# Diffusion of a point source in simple shear flow

## Model and conventions

A Brownian particle moves in a liquid whose velocity is $v_x=Gy$, $v_y=v_z=0$. The $x$ axis points along the flow, the $y$ axis points along the velocity gradient, and the shear rate $G>0$ is constant. The results rest on five premises.

1. The motion is overdamped. Inertia is dropped, no external force acts, and without noise the centre of the particle moves with the velocity of the undisturbed liquid at that point.
2. The friction coefficient $\zeta$ is the same at all positions and in all directions.
3. The thermal force is Gaussian white noise with its equilibrium strength at temperature $T$, so the diffusion coefficient is given by the Einstein relation $D=k_BT/\zeta$.
4. Particles do not interact, so the density of a cloud released from one point is proportional to the probability density of a single particle.
5. The liquid is unbounded. Problem 7 replaces this premise by a plane wall.

The Langevin equations are then

$$\dot x=Gy+\sqrt{2D}\,\xi_x(t),\qquad \dot y=\sqrt{2D}\,\xi_y(t), \tag{1}$$

with noises that satisfy

$$\langle\xi_i(t)\rangle=0,\qquad \langle\xi_i(t)\,\xi_j(t')\rangle=\delta_{ij}\,\delta(t-t'). \tag{2}$$

Angle brackets denote the average over realisations of the noise. The noise amplitude does not depend on position, so the Itô and Stratonovich readings of (1) coincide. The coordinate $z$ diffuses freely and does not enter (1), so we work with the density in the $xy$ plane. In Problems 1 to 6 the particle starts at the origin at $t=0$. We write

$$s=Gt$$

for the strain, the dimensionless amount of shear accumulated up to time $t$.

## Problem 1. The path for a given noise

*Express $x(t)$ and $y(t)$ as single integrals over the noises. What kind of distribution do they have?*

**Solution.** The equation for $y$ does not contain $x$, so it can be integrated first:

$$y(t)=\sqrt{2D}\int_0^t\xi_y(u)\,du. \tag{3}$$

The equation for $x$ then gives

$$x(t)=G\int_0^t y(t')\,dt'+\sqrt{2D}\int_0^t\xi_x(u)\,du. \tag{4}$$

Inserting (3) into (4) produces a double integral over the triangle $0\le u\le t'\le t$. At fixed $u$ the variable $t'$ runs from $u$ to $t$, which gives a factor $t-u$:

$$x(t)=\sqrt{2D}\int_0^t\xi_x(u)\,du+G\sqrt{2D}\int_0^t(t-u)\,\xi_y(u)\,du. \tag{5}$$

A sideways kick at time $u$ moves the particle to a streamline with a different speed, and that difference in speed acts during the remaining time $t-u$. Early kicks therefore carry the largest weight.

Both coordinates are linear in Gaussian noises of zero mean. Hence $x(t)$ and $y(t)$ are jointly Gaussian with zero mean, and their three second moments fix the whole distribution.

## Problem 2. The second moments

*Calculate $\langle y^2\rangle$, $\langle xy\rangle$ and $\langle x^2\rangle$. Find the time at which shear and direct diffusion contribute equally to $\langle x^2\rangle$.*

**Solution.** For two deterministic weights $f$ and $g$, the delta function in (2) removes one integration:

$$\left\langle\int_0^t f(u)\,\xi_i(u)\,du\int_0^t g(v)\,\xi_j(v)\,dv\right\rangle=\delta_{ij}\int_0^t f(u)\,g(u)\,du.$$

Applied to (3), this rule gives

$$\langle y^2\rangle=2D\int_0^t du=2Dt. \tag{6}$$

In the product of (3) and (5), the term with $\xi_x$ averages to zero and the term with $\xi_y$ leaves

$$\langle xy\rangle=2DG\int_0^t(t-u)\,du=DGt^2. \tag{7}$$

The sign is positive because a particle that ends at positive $y$ has, on average, travelled on streamlines that move towards positive $x$. The two terms of (5) are independent, so their variances add:

$$\langle x^2\rangle=2Dt+2DG^2\int_0^t(t-u)^2\,du=2Dt\left[1+\frac{(Gt)^2}{3}\right]. \tag{8}$$

The two contributions are equal when $s^2=3$, that is, at the crossover time

$$t_c=\frac{\sqrt3}{G}.$$

This time does not depend on $D$, since both contributions are proportional to $D$. The local growth exponent is

$$\frac{d\ln\langle x^2\rangle}{d\ln t}=\frac{1+s^2}{1+s^2/3}.$$

It starts at 1, passes through 2 at $t_c$ and tends to 3 at large strain, where $\langle x^2\rangle\simeq\tfrac23DG^2t^3$.

## Problem 3. The Fokker–Planck equation

*Show that the Gaussian with the moments (6) to (8) solves the Fokker–Planck equation for a point source.*

**Solution.** The Langevin equations (1) have the drift $(Gy,0)$ and the constant diffusion coefficient $D$. The corresponding Fokker–Planck equation for the probability density $P(x,y,t)$ is

$$\frac{\partial P}{\partial t}=-Gy\,\frac{\partial P}{\partial x}+D\left(\frac{\partial^2P}{\partial x^2}+\frac{\partial^2P}{\partial y^2}\right), \tag{9}$$

with $P(x,y,0)=\delta(x)\,\delta(y)$. Define the Fourier transform by $\hat P=\iint e^{-i(k_xx+k_yy)}P\,dx\,dy$. A derivative $\partial/\partial x$ becomes a factor $ik_x$, and a factor $y$ becomes $i\,\partial/\partial k_y$. Equation (9) turns into

$$\frac{\partial\hat P}{\partial t}=Gk_x\frac{\partial\hat P}{\partial k_y}-D\,(k_x^2+k_y^2)\,\hat P,$$

with $\hat P=1$ at $t=0$. A Gaussian of zero mean, with covariances $C_{xx}=\langle x^2\rangle$, $C_{xy}=\langle xy\rangle$ and $C_{yy}=\langle y^2\rangle$, has the transform

$$\hat P=\exp\left[-\tfrac12\left(C_{xx}k_x^2+2C_{xy}k_xk_y+C_{yy}k_y^2\right)\right].$$

Insert this, divide by $\hat P$ and compare the coefficients of $k_y^2$, $k_xk_y$ and $k_x^2$:

$$\dot C_{yy}=2D,\qquad \dot C_{xy}=G\,C_{yy},\qquad \dot C_{xx}=2G\,C_{xy}+2D.$$

The point source requires all three covariances to vanish at $t=0$. Integrating from left to right gives $C_{yy}=2Dt$, then $C_{xy}=DGt^2$, then $C_{xx}=2Dt+\tfrac23DG^2t^3$. These are (6) to (8). Each step along this chain adds one power of $Gt$, which accounts for the cubic term.

## Problem 4. The propagator

*Find the determinant of the covariance matrix and write out $P(x,y,t)$. How does the peak density decay?*

**Solution.** In terms of the strain, the covariance matrix is

$$C=2Dt\begin{pmatrix}1+s^2/3 & s/2\\ s/2 & 1\end{pmatrix}.$$

Its determinant is

$$\det C=4D^2t^2\left(1+\frac{s^2}{3}-\frac{s^2}{4}\right)=4D^2t^2\left[1+\frac{(Gt)^2}{12}\right]. \tag{10}$$

With the abbreviation $q=1+s^2/12$, the inverse is

$$C^{-1}=\frac{1}{2Dt\,q}\begin{pmatrix}1 & -s/2\\ -s/2 & 1+s^2/3\end{pmatrix}.$$

For $\mathbf r=(x,y)$, the normalised Gaussian in two dimensions is $P=(2\pi\sqrt{\det C})^{-1}\exp(-\tfrac12\mathbf r^{\mathsf T}C^{-1}\mathbf r)$. Completing the square in the exponent,

$$x^2-sxy+\left(1+\frac{s^2}{3}\right)y^2=\left(x-\frac{sy}{2}\right)^2+q\,y^2,$$

gives the propagator

$$P(x,y,t)=\frac{1}{4\pi Dt\sqrt q}\,\exp\left[-\frac{y^2}{4Dt}-\frac{(x-Gty/2)^2}{4Dt\,q}\right]. \tag{11}$$

For $G\to0$ we have $q\to1$, and (11) becomes the propagator of free diffusion. The peak lies at the origin and has the height $1/(4\pi Dt\sqrt q)$. Shear thus lowers it by the factor $\sqrt q$. At large strain $\sqrt q\simeq s/\sqrt{12}$, so

$$P(0,0,t)\simeq\frac{\sqrt3}{2\pi DGt^2},$$

whereas the peak of the free cloud falls as $1/t$.

## Problem 5. Where the 1/12 comes from

*Consider the particles that are found at a given $y$ at time $t$. Derive the mean and variance of their $x$ from the paths, and explain why (8) contains $1/3$ while (10) contains $1/12$.*

**Solution.** Split the sideways path into a straight line to its end point and a remainder:

$$y(u)=\frac ut\,y(t)+b(u),\qquad 0\le u\le t.$$

The remainder $b$ vanishes at both ends and is called a Brownian bridge. From (3) and the rule of Problem 2, $\langle y(u)\,y(v)\rangle=2D\min(u,v)$. It follows that

$$\langle b(u)\,y(t)\rangle=2Du-\frac ut\,2Dt=0,\qquad \langle b(u)\,b(v)\rangle=2D\left[\min(u,v)-\frac{uv}{t}\right].$$

Jointly Gaussian variables that are uncorrelated are independent, so the bridge is independent of the end point. Equation (4) becomes a sum of three independent terms:

$$x(t)=\frac s2\,y(t)+G\int_0^t b(u)\,du+\sqrt{2D}\int_0^t\xi_x(u)\,du.$$

The first has the variance $2Dt\,s^2/4$ and the third has the variance $2Dt$. The variance of the second is

$$2DG^2\int_0^t\!\!\int_0^t\left[\min(u,v)-\frac{uv}{t}\right]du\,dv=2DG^2\left(\frac{t^3}{3}-\frac{t^3}{4}\right)=2Dt\,\frac{s^2}{12}.$$

At fixed $y(t)=y$ the first term is a constant. The conditional mean of $x$ is therefore $Gty/2$ and the conditional variance is $2Dt\,q$, in agreement with (11).

The coefficient in (8) splits as $\tfrac13=\tfrac14+\tfrac1{12}$. The part $\tfrac14$ comes from the slant of the cloud. The change of variable $x\to x-sy/2$ removes the slant, and because its Jacobian is 1 it leaves $\det C$ unchanged. The part $\tfrac1{12}$ comes from the different routes that lead to the same final $y$, and it remains in the determinant.

## Problem 6. Shape and orientation of the cloud

*Find the principal widths of the cloud, the tilt of its long axis, and the area that holds a given fraction of the particles.*

**Solution.** The variance of the displacement along a direction at the angle $\varphi$ from the $x$ axis, measured towards the $y$ axis, is

$$C_{xx}\cos^2\varphi+2C_{xy}\sin\varphi\cos\varphi+C_{yy}\sin^2\varphi=2Dt\left[1+\frac{s^2}{6}+\frac{s^2}{6}\cos2\varphi+\frac s2\sin2\varphi\right].$$

The two oscillating terms combine into one with the amplitude $\sqrt{s^4/36+s^2/4}$. The largest and smallest variances, which are the eigenvalues of $C$, are therefore

$$\sigma_\pm^2=2Dt\left[1+\frac{s^2}{6}\pm\frac s2\sqrt{1+\frac{s^2}{9}}\right]. \tag{12}$$

The maximum lies at the angle $\theta$ given by

$$\tan2\theta=\frac{s/2}{s^2/6}=\frac{3}{s},\qquad 0<\theta<\frac\pi4. \tag{13}$$

For $s\to0$ the cloud becomes circular and $\theta\to\pi/4$. At large strain the long axis turns towards the flow as $\theta\simeq3/(2s)$, and $\sigma_+^2\simeq2Dt\,s^2/3$. Since $\sigma_+^2\sigma_-^2=\det C$, the short axis then has $\sigma_-^2\simeq Dt/2$. Its width tends to half the free-diffusion width $\sqrt{2Dt}$, although the width along $y$ stays equal to $\sqrt{2Dt}$.

Measure the principal coordinates in units of $\sigma_+$ and $\sigma_-$. The density then becomes an isotropic Gaussian of unit variance, and the ellipse $\mathbf r^{\mathsf T}C^{-1}\mathbf r\le\kappa^2$ becomes a disc of radius $\kappa$. It holds the fraction

$$\int_0^\kappa e^{-\rho^2/2}\rho\,d\rho=1-e^{-\kappa^2/2}$$

of the particles. Its area in the original coordinates is $\pi\kappa^2\sigma_+\sigma_-=2\pi\kappa^2Dt\sqrt q$. Shear enlarges this area by the same factor $\sqrt q$ by which it lowers the peak.

## Problem 7. Release above a wall

*A wall at rest occupies the plane $y=0$, and the flow above it is $v_x=Gy$. A sphere of radius $a$ starts at $x=0$, $y=h>a$. Keep premises 1 to 4, and let the wall act on the sphere at contact and not before. Adapt the propagator to this starting point and bound the effect of the wall on it.*

**Solution.** First leave the wall out and put

$$X=x-Ght,\qquad Y=y-h.$$

Then $\dot X=GY+\sqrt{2D}\,\xi_x$ and $\dot Y=\sqrt{2D}\,\xi_y$, which are the equations (1) with a start at the origin. All the results above hold for $X$ and $Y$. The centre of the cloud travels the distance $Ght$, and the covariance does not depend on $h$.

The sphere touches the wall when the gap $w=y-a$ reaches zero. The gap starts at $\ell=h-a$ and, until contact, diffuses freely whatever the value of $G$. The density of paths that have not yet touched obeys the diffusion equation for $w>0$ and vanishes at $w=0$. An image source of opposite sign at $w=-\ell$ meets this condition:

$$p(w,t)=\frac{1}{\sqrt{4\pi Dt}}\left[e^{-(w-\ell)^2/4Dt}-e^{-(w+\ell)^2/4Dt}\right].$$

Its integral over $w>0$ is $\operatorname{erf}(\ell/\sqrt{4Dt})$. The probability of at least one contact up to time $t$ is therefore

$$P_{\mathrm w}(t)=\operatorname{erfc}\left(\frac{h-a}{\sqrt{4Dt}}\right), \tag{14}$$

which increases with $t$.

Now drive two particles with the same noise, one with the wall and one without it. Their paths coincide until the first contact, so their positions at time $t$ differ with a probability of at most $P_{\mathrm w}$. Within this model, the probability of finding the particle in any chosen region thus differs from the prediction of (11), written in $X$ and $Y$, by at most $P_{\mathrm w}(t)$.

## Problem 8. A silica sphere near a microchannel wall

*A silica sphere of diameter 200 nm is released near the wall of a microchannel, where the shear rate is 100 s⁻¹. Use the model of Problem 7 with an assumed viscosity $\eta$ of 0.001 Pa s, an assumed temperature of 300 K and an assumed release height of 5 µm. For the friction take Stokes' law, $\zeta=6\pi\eta a$, which holds for a rigid no-slip sphere in creeping flow of an unbounded Newtonian liquid, and adopt this value at all heights as premise 2 requires.*

*(a) Find $D$ and the crossover time.*

*(b) Describe the cloud after 5, 50 and 500 ms.*

*(c) Up to what time does the bound on the effect of the wall stay below $\varepsilon$ = 0.01?*

*(d) What error results if $D$ is inferred from the variance along the flow with the formula for free diffusion?*

**Solution.** All the numbers below belong to this model and its assumed parameters.

**(a)** The radius is 100 nm, and $D=k_BT/(6\pi\eta a)$ is 2.20 µm²/s. The crossover time $\sqrt3/G$ is 17.3 ms. The centre of the cloud moves with the speed $Gh$, which is 500 µm/s.

**(b)** Write $\sigma_x=\langle X^2\rangle^{1/2}$ and $\sigma_y=\langle Y^2\rangle^{1/2}$. Equations (6) to (8), (10), (12) and (13) give the following values for the cloud without wall contact.

| Quantity | 5 ms | 50 ms | 500 ms |
|---|---|---|---|
| Strain $s$ | 0.500 | 5 | 50 |
| Drift $Ght$ (µm) | 2.50 | 25 | 250 |
| $\sigma_y$ (µm) | 0.148 | 0.469 | 1.48 |
| $\sigma_x$ (µm) | 0.154 | 1.43 | 42.8 |
| $\langle XY\rangle$ (µm²) | 0.00549 | 0.549 | 54.9 |
| $\sigma_+$ (µm) | 0.169 | 1.48 | 42.8 |
| $\sigma_-$ (µm) | 0.132 | 0.260 | 0.742 |
| Tilt $\theta$ (degrees) | 40.3 | 15.5 | 1.72 |
| Area factor $\sqrt q$ | 1.01 | 1.76 | 14.5 |

The first time lies before the crossover, so direct diffusion supplies the larger part of $\sigma_x^2$. At the other two times shear supplies the larger part. In the last column $\sigma_-$ is close to $\sigma_y/2$, the limit found in Problem 6.

Compared with the free-diffusion width $\sigma_y=\sqrt{2Dt}$, the width $\sigma_x$ along the flow is almost the same at early times, but around $t_c$ = 17.3 ms its growth steepens from $t^{1/2}$ towards $t^{3/2}$. The figure shows both against time on logarithmic axes, together with the principal widths, for $D$ = 2.20 µm²/s and $G$ = 100 s⁻¹ with the wall left out. As the cloud turns towards the flow, $\sigma_+$ merges with $\sigma_x$, while $\sigma_-$ falls behind $\sigma_y$ and approaches $\sigma_y/2$.

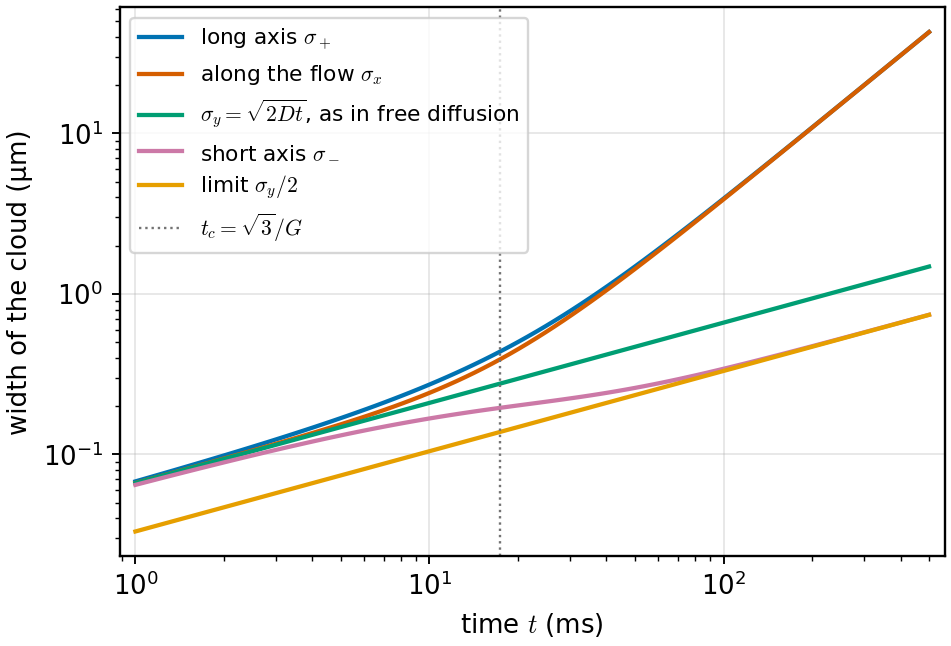

**(c)** The initial gap is 4.90 µm. By (14), the contact probability at 500 ms is 9.5 × 10⁻⁴, and it is smaller at the two earlier times. The equation $\operatorname{erfc}(w_*)=\varepsilon$ has the root $w_*$ = 1.82, so the bound reaches $\varepsilon$ at

$$t_{\mathrm w}=\frac{(h-a)^2}{4Dw_*^2},$$

which is 823 ms. All three times of the table lie below this value.

**(d)** After subtraction of the drift, the formula for free diffusion gives the apparent coefficient

$$D_{\mathrm{app}}=\frac{\sigma_x^2}{2t}=D\left[1+\frac{(Gt)^2}{3}\right].$$

The ratio $D_{\mathrm{app}}/D$ is 1.08 at 5 ms, 9.33 at 50 ms and 834 at 500 ms. Its excess over 1 stays below $\varepsilon$ for $t<\sqrt{3\varepsilon}/G$, that is, for times shorter than 1.73 ms. With the wall left out, the other two moments obey (6) and (7) and return both parameters:

$$D=\frac{\sigma_y^2}{2t},\qquad G=\frac{2\langle XY\rangle}{t\,\sigma_y^2}.$$

After 500 ms the model cloud of silica spheres has moved 250 µm downstream. It is 28.9 times as wide along the flow as along the gradient, its long axis is tilted by 1.72 degrees from the flow, and its peak density is lower than that of a freely diffusing cloud by a factor of 14.5.